## Displacement per cycle of the on–off flashing ratchet

A periodic potential exerts no force on spatial average. A Brownian particle nevertheless drifts when an asymmetric sawtooth potential is switched on and off. We derive its mean displacement per switching cycle for a deep sawtooth and any duration of the off interval.

### Premises

**1. Dynamics.** A particle moves on a line with constant friction coefficient $\gamma$ in a bath at temperature $T$. Its motion is overdamped and follows the Langevin equation

$$\gamma\,\dot x=-f(t)\,V'(x)+\sqrt{2\gamma k_BT}\;\xi(t),\tag{1}$$

where $\xi$ is Gaussian white noise with $\langle\xi(t)\rangle=0$ and $\langle\xi(t)\xi(t')\rangle=\delta(t-t')$. No other force acts. With $\beta=1/k_BT$ and the Einstein relation $D=k_BT/\gamma$, the equivalent Fokker–Planck equation for the probability density $p(x,t)$ is

$$\frac{\partial p}{\partial t}=D\,\frac{\partial}{\partial x}\left[\frac{\partial p}{\partial x}+f(t)\,\beta V'(x)\,p\right].\tag{2}$$

**2. Potential.** The potential is a sawtooth of period $L$ and depth $U$, given in one period by

$$V(x)=\begin{cases}U\,\dfrac{x}{aL}, & 0\le x\le aL,\\[2ex] U\,\dfrac{L-x}{(1-a)L}, & aL\le x\le L,\end{cases}\qquad 0<a<\tfrac12 .\tag{3}$$

The minima lie at $x=jL$ and the maxima at $x=(j+a)L$, with $j$ an integer. This fixes the sign convention: the positive direction leads from a minimum up its steep flank to the nearer maximum, a distance $aL$ away. The farther maximum lies at distance $(1-a)L$ in the negative direction. The interval between the two maxima that enclose the minimum $jL$ is its basin,

$$B_j:\quad (j-1+a)L<x<(j+a)L .\tag{4}$$

**3. Switching.** The function $f$ is $0$ for a time $t_{\rm off}$ and then $1$ for a time $t_{\rm on}$, and this cycle repeats. Switching is instantaneous and independent of the position of the particle. A cycle is counted from the moment at which the potential is switched off.

**4. Deep wells and full retrapping.** The reduced depth $u=\beta U$ is taken to infinity at fixed $a$, $L$, $D$, $t_{\rm on}$ and $t_{\rm off}$. The next section shows that the on interval then carries a particle from any point of $B_j$ to the minimum $jL$ and keeps it there. This is the meaning of full retrapping.

### The on interval

Four things must be established: which minimum the particle reaches, how long it takes, how closely it is confined, and how long it stays. For $f=1$ the backward operator belonging to (2) is

$$\mathcal L=D\,e^{\beta V}\frac{d}{dx}\,e^{-\beta V}\frac{d}{dx}.$$

We shall need two integrals over a period. On each flank $\beta V$ runs linearly between $0$ and $u$, and the lengths of the flanks add up to $L$, so

$$I_+=\int_0^L e^{\beta V}dx=L\,\frac{e^{u}-1}{u},\qquad I_-=\int_0^L e^{-\beta V}dx=L\,\frac{1-e^{-u}}{u}.\tag{5}$$

**Choice of minimum.** Let $h(x)$ be the probability that a particle released between the minima $0$ and $L$ reaches $L$ first. It obeys $\mathcal Lh=0$ with $h(0)=0$ and $h(L)=1$. Hence $h'$ is proportional to $e^{\beta V}$, and $h(x)=I_+^{-1}\int_0^x e^{\beta V}dx'$. Integration along each flank gives

$$\begin{aligned}h(x)&=a\,\frac{e^{ux/aL}-1}{e^u-1}, && x\le aL,\\[1ex] 1-h(x)&=(1-a)\,\frac{e^{u(L-x)/[(1-a)L]}-1}{e^u-1}, && x\ge aL .\end{aligned}\tag{6}$$

For any fixed $x\ne aL$ the exponent in the relevant numerator is a fraction of $u$ smaller than one, so the right-hand side vanishes as $u\to\infty$. Thus $h$ becomes a unit step at the maximum, and the particle goes to the minimum of the basin in which it starts.

**Time of descent.** By (1) the drift speed is $U/(\gamma aL)$ on the steep flank and $U/[\gamma(1-a)L]$ on the gentle one. The longer descent is the one along the whole gentle flank, which takes

$$t_{\rm sl}=\frac{\gamma(1-a)^2L^2}{U}=\frac{(1-a)^2L^2}{uD}.\tag{7}$$

During this time the noise adds a displacement of variance $2Dt_{\rm sl}=2(1-a)^2L^2/u$. Both the time and the variance vanish as $u\to\infty$.

**Confinement.** Within a well the density relaxes to the zero-current solution of (2), which is proportional to $e^{-\beta V}$. It decays exponentially away from the minimum, over the length $aL/u$ on the steep side and $(1-a)L/u$ on the gentle side. In the limit it is a delta function at the minimum.

**Time of escape.** The mean time $\mathcal T(x)$ needed to reach either of the minima $\pm L$ obeys $\mathcal L\mathcal T=-1$ with $\mathcal T(\pm L)=0$. One integration gives

$$D\,\mathcal T'(x)=e^{\beta V(x)}\,[C-G(x)],\qquad G(x)=\int_0^x e^{-\beta V}dx',$$

with a constant $C$. The boundary conditions yield both $\mathcal T(0)=-\int_0^L\mathcal T'dx$ and $\mathcal T(0)=\int_{-L}^0\mathcal T'dx$. Add these two expressions and shift the second integral by one period. The constant $C$ cancels, and $G(x)-G(x-L)=I_-$ by periodicity, so that $2D\,\mathcal T(0)=I_+I_-$. The mean time to pass from a minimum to a neighbouring one is therefore

$$t_{\rm esc}=\mathcal T(0)=\frac{2L^2}{D}\,\frac{\sinh^2(u/2)}{u^2},\tag{8}$$

which diverges as $u\to\infty$.

Premise 4 thus expresses the ordering

$$u\gg1,\qquad t_{\rm sl}\ll t_{\rm on}\ll t_{\rm esc},\tag{9}$$

which any fixed $t_{\rm on}>0$ satisfies in the limit. Every on interval ends with the particle at a minimum, and so every cycle after the first begins at one.

### The off interval

By periodicity we may place the starting minimum at $x=0$. With $f=0$, equation (2) is the diffusion equation $\partial_tp=D\,\partial_x^2p$, and the initial condition is $p(x,0)=\delta(x)$. Its solution at the end of the off interval is

$$p(x)=\frac{1}{\sqrt\pi\,s}\,e^{-x^2/s^2},\qquad s=\sqrt{4Dt_{\rm off}} .\tag{10}$$

This Gaussian has mean zero and variance $s^2/2=2Dt_{\rm off}$. With the complementary error function $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-y^2}dy$, the substitution $y=x/s$ gives its two tails:

$$\Pr(x>b)=\Pr(x<-b)=\tfrac12\operatorname{erfc}(b/s).\tag{11}$$

### The mean shift

Let $J$ be the index of the basin that contains the particle when the potential returns. The cycle ends at $x=JL$, so the mean shift per cycle is $\Delta=L\langle J\rangle$, where the average is taken with the density (10).

The mean of an integer can be found from tail probabilities. Write $\mathbf 1(\cdot)$ for the function that equals one when its argument is true and zero otherwise. Then

$$J=\sum_{n=0}^\infty\big[\mathbf 1(J\ge n+1)-\mathbf 1(J\le -n-1)\big],\tag{12}$$

because a positive $J$ makes the first indicator equal to one for $J$ values of $n$, and a negative $J$ does the same to the second for $|J|$ values.

By (4), $J\ge n+1$ means that the particle lies beyond the maximum at $(n+a)L$. Likewise $J\le-n-1$ means that it lies to the left of the maximum at $-(n+1-a)L$. Equation (11) gives

$$\begin{aligned}\Pr(J\ge n+1)&=\tfrac12\operatorname{erfc}\frac{(n+a)L}{s},\\[1ex] \Pr(J\le-n-1)&=\tfrac12\operatorname{erfc}\frac{(n+1-a)L}{s}.\end{aligned}\tag{13}$$

Since $\operatorname{erfc}z\le e^{-z^2}$ for $z\ge0$, both sets of probabilities have finite sums, and (12) may be averaged term by term. The result is

$$\boxed{\;\Delta=\frac L2\sum_{n=0}^\infty\left\{\operatorname{erfc}\frac{(n+a)L}{s}-\operatorname{erfc}\frac{(n+1-a)L}{s}\right\},\qquad s=\sqrt{4Dt_{\rm off}}\;}\tag{14}$$

It holds under premises 1–4 for every $t_{\rm off}>0$. The ratio $\Delta/L$ is a function of the two numbers $a$ and $s/L$. The depth and the on time have dropped out through the limit in premise 4.

The sign follows term by term. For $a<1/2$ we have $n+a<n+1-a$, and erfc is strictly decreasing, so each term is positive. The particle drifts in the positive direction, from a minimum towards its steep side. The steps leading to (14) hold for any $a$ between $0$ and $1$. Replacing $a$ by $1-a$ exchanges the two error functions and reverses $\Delta$, and the symmetric sawtooth $a=1/2$ gives $\Delta=0$.

### Short off intervals

The arguments in (14), in units of $L/s$, form the increasing sequence $a,\ 1-a,\ 1+a,\ 2-a,\dots$ The series therefore alternates with terms of decreasing magnitude, and its sum lies between consecutive partial sums:

$$\frac L2\left[\operatorname{erfc}\frac{aL}{s}-\operatorname{erfc}\frac{(1-a)L}{s}\right]<\Delta<\frac L2\operatorname{erfc}\frac{aL}{s}.\tag{15}$$

For large $z$, $\operatorname{erfc}z\sim e^{-z^2}/(\sqrt\pi z)$. As $s\to0$ the ratio of the second error function to the first thus vanishes, the two bounds become asymptotically equal, and

$$\Delta\sim\frac1a\sqrt{\frac{Dt_{\rm off}}{\pi}}\;\exp\left(-\frac{a^2L^2}{4Dt_{\rm off}}\right),\qquad t_{\rm off}\to0 .\tag{16}$$

The shift is exponentially small until the particle has had time to diffuse to the nearer maximum.

### Long off intervals

For $s\gg L$ many terms of (14) contribute, and a second representation is better suited. By (4) the basin index is

$$J=\left\lfloor \frac xL+1-a\right\rfloor,$$

where $\lfloor y\rfloor$ is the largest integer not exceeding $y$. The function $\lfloor y\rfloor-y+\tfrac12$ has period one and equals $\tfrac12-y$ for $0<y<1$. It is odd, and its Fourier sine coefficients are $2\int_0^1(\tfrac12-y)\sin(2\pi my)\,dy=1/(\pi m)$. For non-integer $y$, therefore,

$$\lfloor y\rfloor=y-\frac12+\sum_{m=1}^\infty\frac{\sin 2\pi my}{\pi m}.\tag{17}$$

Set $y=x/L+1-a$ and average over (10). The series converges in mean square over a period, and the Gaussian folded into one period is bounded, so the average may be taken term by term. The density is even, which gives $\langle x\rangle=0$ and $\langle\sin(2\pi mx/L)\rangle=0$. The Fourier transform of the Gaussian gives

$$\left\langle\cos\frac{2\pi mx}{L}\right\rangle=q^{m^2},\qquad q=e^{-\pi^2s^2/L^2}=e^{-t_{\rm off}/t_L},\qquad t_L=\frac{L^2}{4\pi^2D}.$$

The addition theorem for the sine then yields $\langle\sin2\pi my\rangle=-q^{m^2}\sin2\pi ma$, and we obtain

$$\Delta=L\left[\frac12-a-\sum_{m=1}^\infty\frac{\sin2\pi ma}{\pi m}\,q^{m^2}\right].\tag{18}$$

Equations (14) and (18) are the same average evaluated in two ways. In (18) the terms with $m\ge2$ sum in magnitude to at most $(q^4+q^5+\cdots)/2\pi=q^4/[2\pi(1-q)]$. Consequently

$$\Delta=\left(\frac12-a\right)L-\frac L\pi\,\sin(2\pi a)\,e^{-t_{\rm off}/t_L}+O\!\left(Lq^4\right),\tag{19}$$

and the shift tends to

$$\Delta_\infty=\left(\tfrac12-a\right)L\qquad(t_{\rm off}\to\infty).\tag{20}$$

The limit can be read from the geometry. Free diffusion produces no mean displacement, so the whole shift is made during the on interval. As $q\to0$ all Fourier components of the folded density except the constant one vanish, and the position of the particle within its basin is uniformly distributed. The midpoint of $B_j$ is $(j+a-\tfrac12)L$, and retrapping carries the particle to $jL$. The mean displacement is the difference, $(\tfrac12-a)L$.

### Monotonic approach to the limit

Differentiating (18) with $dq/dt_{\rm off}=-q/t_L$ gives

$$\frac{d\Delta}{dt_{\rm off}}=\frac{4\pi D}{L}\sum_{m=1}^\infty m\,q^{m^2}\sin2\pi ma=-\frac DL\,\frac{\partial\theta}{\partial a},\tag{21}$$

where $\theta=1+2\sum_{m\ge1}q^{m^2}\cos2\pi ma$. For $0<q<1$, Jacobi's triple product identity states that

$$\theta=\prod_{m=1}^\infty\left(1-q^{2m}\right)\left(1+2q^{2m-1}\cos2\pi a+q^{4m-2}\right).$$

Every factor is positive, since the second bracket is at least $(1-q^{2m-1})^2$. Every second bracket also has a negative derivative with respect to $a$ for $0<a<1/2$. Hence $\partial\theta/\partial a<0$, and (21) is positive. The shift rises monotonically from zero to $\Delta_\infty$, which is its least upper bound.

### Drift velocity and spread over many cycles

Each cycle starts at a minimum, all minima are equivalent, and the noise in different cycles is independent. The shifts in successive cycles are therefore independent and identically distributed. After $N$ cycles the displacement has mean $N\Delta$ and variance $N\sigma^2$, with $\sigma^2=L^2\langle J^2\rangle-\Delta^2$. The first $|J|$ odd numbers add up to $J^2$, so weighting both indicators in (12) by $2n+1$ and adding them gives $J^2$. With (13),

$$\sigma^2=\frac{L^2}{2}\sum_{n=0}^\infty(2n+1)\left\{\operatorname{erfc}\frac{(n+a)L}{s}+\operatorname{erfc}\frac{(n+1-a)L}{s}\right\}-\Delta^2 .\tag{22}$$

The mean displacement exceeds the standard deviation once $N>\sigma^2/\Delta^2$. By the law of large numbers the long-time velocity is

$$v=\frac{\Delta}{t_{\rm on}+t_{\rm off}} .\tag{23}$$

At fixed $t_{\rm on}$ this vanishes as $t_{\rm off}\to0$, by (16), and as $t_{\rm off}\to\infty$, because $\Delta$ is bounded. Being positive and smooth in between, it has a maximum, at which

$$(t_{\rm on}+t_{\rm off})\,\frac{d\Delta}{dt_{\rm off}}=\Delta .\tag{24}$$

### Illustration: polystyrene spheres on interdigitated electrodes

Consider a model of non-interacting polystyrene spheres in a liquid, moving along a track above interdigitated electrodes to which an alternating voltage is applied during the on intervals. All material and geometric parameters below are assumed, and the results are those of the model.

A sphere of radius $R$ is treated as an induced point dipole in a liquid of relative permittivity $\varepsilon_r$. For a field of spatially uniform phase, its time-averaged dielectrophoretic potential energy is

$$V(x)=-2\pi\varepsilon_r\varepsilon_0R^3\,\operatorname{Re}K\;E_{\rm rms}^2(x)+\text{const},$$

where $K$ is the Clausius–Mossotti factor of the sphere in the liquid at the driving frequency. We take $\operatorname{Re}K<0$ and assume electrodes shaped so that $E_{\rm rms}^2$ has the sawtooth form (3), with a difference $E_0^2$ between crest and trough. Then $U=2\pi\varepsilon_r\varepsilon_0R^3|\operatorname{Re}K|E_0^2$. The friction is taken from Stokes' law for an unbounded liquid of viscosity $\eta$, $\gamma=6\pi\eta R$.

The assumed values are $R$ = 0.25 µm, $\eta$ = 0.001 Pa s, $\varepsilon_r$ = 80, $\operatorname{Re}K$ = −0.4, $E_0$ = 0.3 V/µm, $L$ = 20 µm and $a$ = 0.2. The temperature is 300 K and the on time is 5 s.

These give $D$ = 0.879 µm²/s and $u$ = 604. The descent time (7) is 0.482 s, less than a tenth of the on time, and (8) gives $\log_{10}(t_{\rm esc}/1\,\mathrm s)$ = 259. The larger confinement length, $(1-a)L/u$, is 26.5 nm, against a distance of 4 µm to the nearer maximum. The parameters thus follow the ordering (9), and we evaluate the deep-well formulas (13), (14) and (23):

| $t_{\rm off}$ (s) | $s/L$ | $\Pr(J\ge1)$ | $\Pr(J\le-1)$ | $\Delta$ (µm) | $v$ (µm/s) |
|---|---|---|---|---|---|
| 3 | 0.162 | 0.0408 | 1.62 × 10⁻¹² | 0.815 | 0.102 |
| 10 | 0.296 | 0.170 | 6.78 × 10⁻⁵ | 3.40 | 0.227 |
| 30 | 0.514 | 0.291 | 0.0138 | 5.55 | 0.159 |
| 100 | 0.938 | 0.381 | 0.114 | 6.00 | 0.0571 |

The limiting shift (20) is 6 µm, and it is approached with the time constant $t_L$ = 11.5 s. In the last row the sum (14) falls short of the limit by 1.03 nm, and the exponential term of (19) gives 1.03 nm for this difference.

The off time is varied continuously in the figure, which shows the shift (14) at fixed $a$ = 0.2, $L$ = 20 µm and $D$ = 0.879 µm²/s. The upper bound in (15), which counts only passage over the nearer maximum, follows the rise closely up to about $t_L$ but overshoots once backward steps become appreciable. The long-time form (19) takes over near $t_L$ and describes the monotonic approach to $\Delta_\infty$.

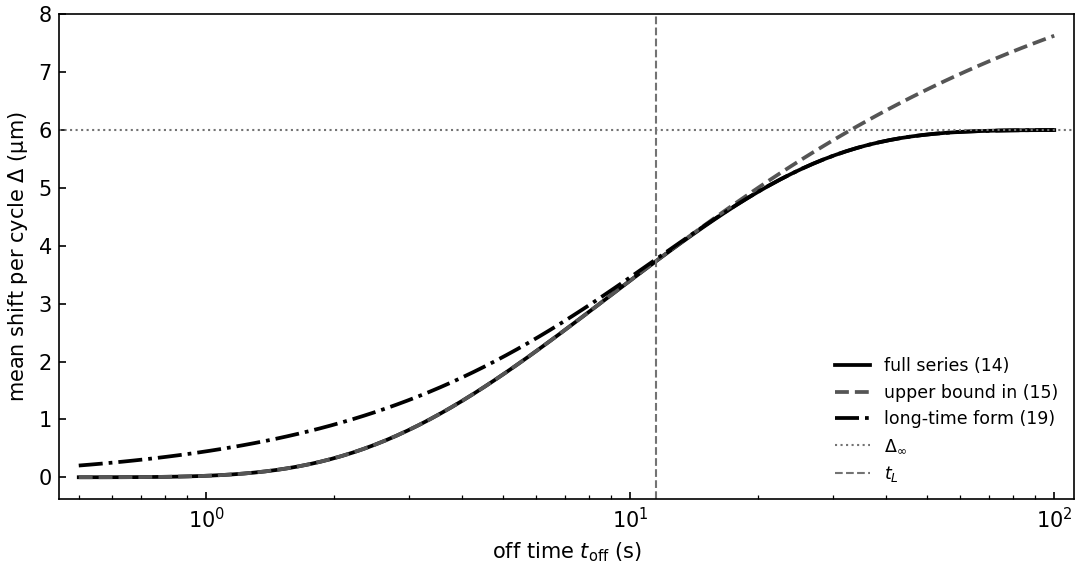

Solving (24) with the derivative (21) places the maximum velocity at $t_{\rm off}$ = 10.5 s. There $\Delta$ = 3.53 µm, $v$ = 0.227 µm/s and, from (22), $\sigma$ = 7.63 µm, so that $\sigma^2/\Delta^2$ = 4.68. After 100 such cycles, which take 1555 s, spheres that started in one well have moved a mean distance of 353 µm towards the steep side, with a standard deviation of 76.3 µm.